# Maxwellian ionisation rate coefficient from the Lotz cross section

## 1. Premises and conventions

Notation: $m$ is the electron mass, and $v$ and $E$ are the speed and kinetic energy of the incident electron. The densities of the free electrons and of the target ions are $n_e$ and $n_i$. The electron temperature $T$ is in energy units, so it includes the factor $k_B$.

The event counted is the direct removal of one electron from a specified subshell in one collision. The later decay of the vacancy is no part of this count.

**P1. Collisions.** They are binary and independent. The ions are at rest, so the relative speed is the electron speed.

**P2. Kinematics.** The electrons are treated nonrelativistically at all energies: $E=mv^2/2$.

**P3. Distribution.** The free electrons keep an isotropic Maxwellian velocity distribution, normalised to one:

$$F(\mathbf v)=\left(\frac{m}{2\pi T}\right)^{3/2}\exp\left(-\frac{mv^2}{2T}\right). \tag{1}$$

**P4. Cross section.** The subshell holds $q$ equivalent electrons with a common ionisation threshold $I>0$. Its cross section has the Lotz form

$$\sigma(E)=\begin{cases}0, & E<I,\\[4pt] a\,q\,\dfrac{\ln(E/I)}{E\,I}, & E\ge I.\end{cases} \tag{2}$$

The constant $a$ has the dimension area × energy². Both $a$ and $I$ are assumed parameters of the model, independent of $T$ and $n_e$.

With $u=E/I$, Eq. (2) reads $\sigma=(aq/I^2)\,(\ln u)/u$ above threshold. The derivative of $(\ln u)/u$ is $(1-\ln u)/u^2$. The cross section therefore rises from zero at threshold to its maximum $aq/(eI^2)$ at $E=eI$, where $e$ is the base of natural logarithms.

The exponential integral is defined for $x>0$ by

$$\mathrm E_1(x)=\int_x^\infty\frac{e^{-t}}{t}\,dt,\qquad\text{so that}\qquad \mathrm E_1'(x)=-\frac{e^{-x}}{x}. \tag{3}$$

## 2. From cross section to rate coefficient

**Step 1: count collisions.** Electrons with velocities in $d^3v$ have the density $n_eF\,d^3v$. By the definition of a cross section, those that ionise a given ion during $dt$ fill a volume $\sigma v\,dt$. By P1 the contributions of different velocities add. The ionisation frequency per ion is then

$$\nu=n_eS,\qquad S=\int\sigma\,v\,F(\mathbf v)\,d^3v. \tag{4}$$

This defines the rate coefficient $S$, a volume per time. The number of events per volume and time is $n_en_iS$.

**Step 2: change to energy.** The integrand is isotropic, so the angular integration replaces $d^3v$ by $4\pi v^2dv$. By P2, $v^2=2E/m$ and $dv=dE/\sqrt{2mE}$. The fraction of electrons in $dE$ is

$$f(E)\,dE=4\pi\,\frac{2E}{m}\left(\frac{m}{2\pi T}\right)^{3/2}e^{-E/T}\,\frac{dE}{\sqrt{2mE}}.$$

The mass cancels, leaving

$$f(E)=\frac{2}{\sqrt\pi}\,\frac{\sqrt E}{T^{3/2}}\,e^{-E/T}. \tag{5}$$

Since $\int_0^\infty\sqrt t\,e^{-t}dt=\sqrt\pi/2$, this distribution integrates to one.

**Step 3: weight with the speed.** Multiply Eq. (5) by $v=\sqrt{2E/m}$. The two factors $\sqrt E$ combine to $E$, and the constants combine to $\sqrt{8/(\pi m)}$. Equation (4) becomes

$$S=\sqrt{\frac{8}{\pi m}}\;T^{-3/2}\int_0^\infty\sigma(E)\,E\,e^{-E/T}\,dE. \tag{6}$$

Equation (6) rests on P1–P3 and holds for any cross section for which the integral converges.

## 3. The Lotz integral

**Step 4: insert the cross section.** The threshold moves the lower limit to $I$. The factor $E$ in Eq. (6) cancels the $1/E$ in Eq. (2):

$$S=\frac{aq}{I}\sqrt{\frac{8}{\pi m}}\;T^{-3/2}\,J,\qquad J=\int_I^\infty\ln(E/I)\,e^{-E/T}\,dE. \tag{7}$$

**Step 5: integrate by parts.** Take a general lower limit $E_c\ge I$. Differentiate the logarithm, which gives $1/E$, and integrate the exponential, which gives $-Te^{-E/T}$:

$$\int_{E_c}^\infty\ln(E/I)\,e^{-E/T}dE=\Big[-T\ln(E/I)\,e^{-E/T}\Big]_{E_c}^\infty+T\int_{E_c}^\infty\frac{e^{-E/T}}{E}\,dE.$$

The bracket vanishes at infinity, because $0\le\ln(E/I)<E/I$ and $Ee^{-E/T}\to0$. In the last integral put $t=E/T$. Then $dE/E=dt/t$, the lower limit is $E_c/T$, and Eq. (3) applies:

$$\int_{E_c}^\infty\ln(E/I)\,e^{-E/T}dE=T\left[\ln(E_c/I)\,e^{-E_c/T}+\mathrm E_1(E_c/T)\right]. \tag{8}$$

**Step 6: start at threshold.** For $E_c=I$ the logarithm is zero, so

$$J=T\,\mathrm E_1(I/T). \tag{9}$$

Insert this in Eq. (7). The powers of temperature combine as $T^{-3/2}\,T=T^{-1/2}$, and the result is

$$\boxed{\,S=\frac{a\,q}{I}\sqrt{\frac{8}{\pi mT}}\;\mathrm E_1\!\left(\frac IT\right)} \tag{10}$$

It holds under P1–P4 for every positive ratio $I/T$.

Dimensions: $aq/I$ is area × energy, and $(mT)^{-1/2}$ is an inverse momentum. Energy divided by momentum is a speed, so $S$ is a volume per time, as Eq. (4) requires.

## 4. Consequences

### Scaled form

Put $x=I/T$, so that $T^{-1/2}=\sqrt{x/I}$. Equation (10) becomes

$$S=S_0\,\sqrt x\,\mathrm E_1(x),\qquad S_0=\frac{aq}{I^2}\sqrt{\frac{8I}{\pi m}}. \tag{11}$$

All subshells obeying P4 thus share one curve of $S/S_0$ against $T/I$. At fixed $x$ and $a$, the rate coefficient scales as $q\,I^{-3/2}$.

### Bounds and low-temperature form

Substitute $t=x+s$ in Eq. (3) and define

$$g(x)=e^x\,\mathrm E_1(x)=\int_0^\infty\frac{e^{-s}}{x+s}\,ds. \tag{12}$$

For $s>0$ we have $1/(x+s)<1/x$, hence $g<1/x$. For a lower bound use the identity

$$\frac1{x+s}=\frac1{x+1}-\frac{s-1}{(x+1)^2}+\frac{(s-1)^2}{(x+1)^2(x+s)}.$$

Integrate it with the weight $e^{-s}$. The first term gives $1/(x+1)$. The second gives zero, because $\int_0^\infty(s-1)e^{-s}ds=0$. The third gives a positive number. Together,

$$\frac1{x+1}<g(x)<\frac1x. \tag{13}$$

Replacing $g$ by $1/x$ in Eq. (10) defines the low-temperature form

$$S_{\rm low}=\frac{aq}{I^2}\sqrt{\frac{8T}{\pi m}}\;e^{-I/T}. \tag{14}$$

Its ratio to the full result is $S_{\rm low}/S=1/(xg)$. By Eq. (13),

$$0<\frac{S_{\rm low}}{S}-1<\frac TI. \tag{15}$$

So Eq. (14) overestimates $S$, with a relative error that tends to zero as $T/I\to0$.

### Sensitivity to temperature and threshold

Equations (3) and (12) give $d\ln\mathrm E_1/d\ln x=-1/g$. The logarithm of $x$ is $\ln I-\ln T$, and the prefactor in Eq. (10) varies as $I^{-1}T^{-1/2}$. Hence

$$\frac{\partial\ln S}{\partial\ln T}=\frac1g-\frac12,\qquad \frac{\partial\ln S}{\partial\ln I}=-1-\frac1g. \tag{16}$$

The second derivative listed is negative: raising the threshold lowers $S$ at any temperature.

The first vanishes at $g=2$. By Eq. (12), $g$ decreases strictly with $x$. It diverges as $x\to0$, since $\int_0^1 ds/s$ diverges, and it tends to zero as $x\to\infty$ by Eq. (13). There is therefore a single root, numerically $x_*$ = 0.102. The rate coefficient rises with temperature up to $T/I$ = 9.82 and falls beyond that point.

### Which electrons ionise

The fraction of electrons above threshold is the integral of Eq. (5) from $I$ to infinity. With $t=E/T$ and one integration by parts,

$$P=\frac{2}{\sqrt\pi}\int_x^\infty\sqrt t\,e^{-t}dt=2\sqrt{\frac x\pi}\,e^{-x}+\operatorname{erfc}\sqrt x, \tag{17}$$

where $\operatorname{erfc}\sqrt x=\pi^{-1/2}\int_x^\infty t^{-1/2}e^{-t}dt$ is the complementary error function.

By Eq. (7), the incident energies of the ionising events have the normalised distribution $\ln(E/I)\,e^{-E/T}/J$ for $E\ge I$. Differentiating $J$ with respect to $T$ brings a factor $E/T^2$ under the integral. With Eq. (9), the mean incident energy per event is

$$\bar E=T^2\,\frac{\partial\ln J}{\partial T}=T\left(1+\frac1g\right). \tag{18}$$

Equation (13) gives $x<1/g<x+1$, so

$$I+T<\bar E<I+2T. \tag{19}$$

The share of the events caused by electrons above an energy $E_c\ge I$ is Eq. (8) divided by Eq. (9):

$$\Phi(E_c)=\frac{\ln(E_c/I)\,e^{-E_c/T}+\mathrm E_1(E_c/T)}{\mathrm E_1(I/T)}. \tag{20}$$

## 5. Illustration: 4p ionisation of Sn¹⁰⁺

Tin has atomic number 50, so Sn¹⁰⁺ has 40 electrons. Assume filled shells with principal quantum numbers 1 to 3, holding 28 electrons, and the outer configuration $4s^24p^64d^4$. The inner-subshell channel is

$$\mathrm e^-+\mathrm{Sn}^{10+}(4s^24p^64d^4)\;\to\;\mathrm{Sn}^{11+}(4s^24p^54d^4)+2\,\mathrm e^-.$$

The number of equivalent electrons is the initial 4p occupation, $q$ = 6. Assume a 4p threshold $I$ = 300 eV and a Lotz constant $a$ = 4.5 × 10⁻¹⁴ cm² eV². The results below belong to this model ion.

The plasma conditions are $T$ = 50 eV and $n_e$ = 10¹⁹ cm⁻³. The factors of Eq. (10) are:

| Quantity | Value |
|---|---|
| $x=I/T$ | 6 |
| $\mathrm E_1(x)$ | 3.60 × 10⁻⁴ |
| $aq/I$ | 9.00 × 10⁻¹⁶ cm² eV |
| $\sqrt{8/(\pi mT)}$ | 9.46 × 10⁶ cm s⁻¹ eV⁻¹ |

Their product is the 4p rate coefficient,

**$S$ = 3.07 × 10⁻¹² cm³ s⁻¹.**

**Low-temperature form.** Equation (14) gives 3.52 × 10⁻¹² cm³ s⁻¹. This is 14.7 % too high, within the bound of 16.7 % set by Eq. (15).

The temperature $T$ is varied in the plot of $S$ and $S_{\rm low}$, with $q$ = 6, $I$ = 300 eV and $a$ = 4.5 × 10⁻¹⁴ cm² eV² held fixed. The two curves rise steeply and stay close together for $T\ll I$, but at $T=I$ the low-temperature form is already too high by a factor of 1.68. The full result passes through a broad maximum of 2.00 × 10⁻⁹ cm³ s⁻¹ at $T=I/x_*$ = 2950 eV and then falls slowly, whereas $S_{\rm low}$ keeps rising.

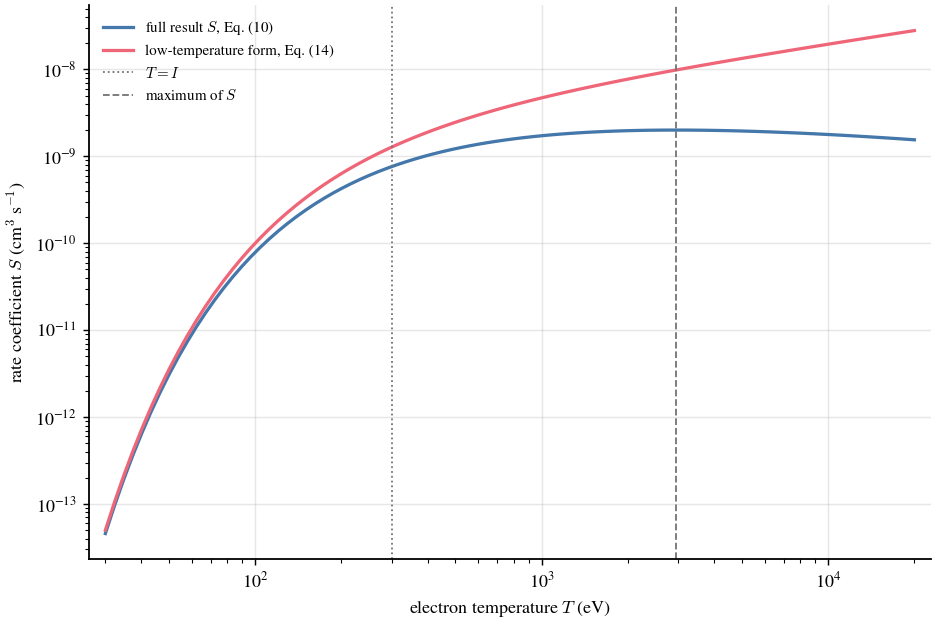

**Contributing electrons.** By Eq. (17), 0.738 % of the electrons lie above threshold. The mean incident energy per event is 394 eV, inside the interval (19). It lies below the peak of the cross section, which is 1.10 × 10⁻¹⁸ cm² at 815 eV. By Eq. (20), electrons above $2I$ cause 1.31 % of the events, so the rate comes mainly from the rising part of the cross section between $I$ and $2I$.

**Sensitivity.** Equation (16) gives $\partial\ln S/\partial\ln T$ = 6.38 and $\partial\ln S/\partial\ln I$ = −7.88. A small relative change in the assumed threshold thus changes $S$ more than the same relative change in temperature does.

**Time scale.** The ionisation frequency per ion is $\nu=n_eS$ = 3.07 × 10⁷ s⁻¹. In the ionisation balance this channel contributes the term $-\nu n_i$ to $dn_i/dt$. Acting alone at fixed $n_e$ and $T$, it depletes the model Sn¹⁰⁺ population as $e^{-t/\tau}$ in time $t$, with $\tau=1/\nu$ = 32.6 ns.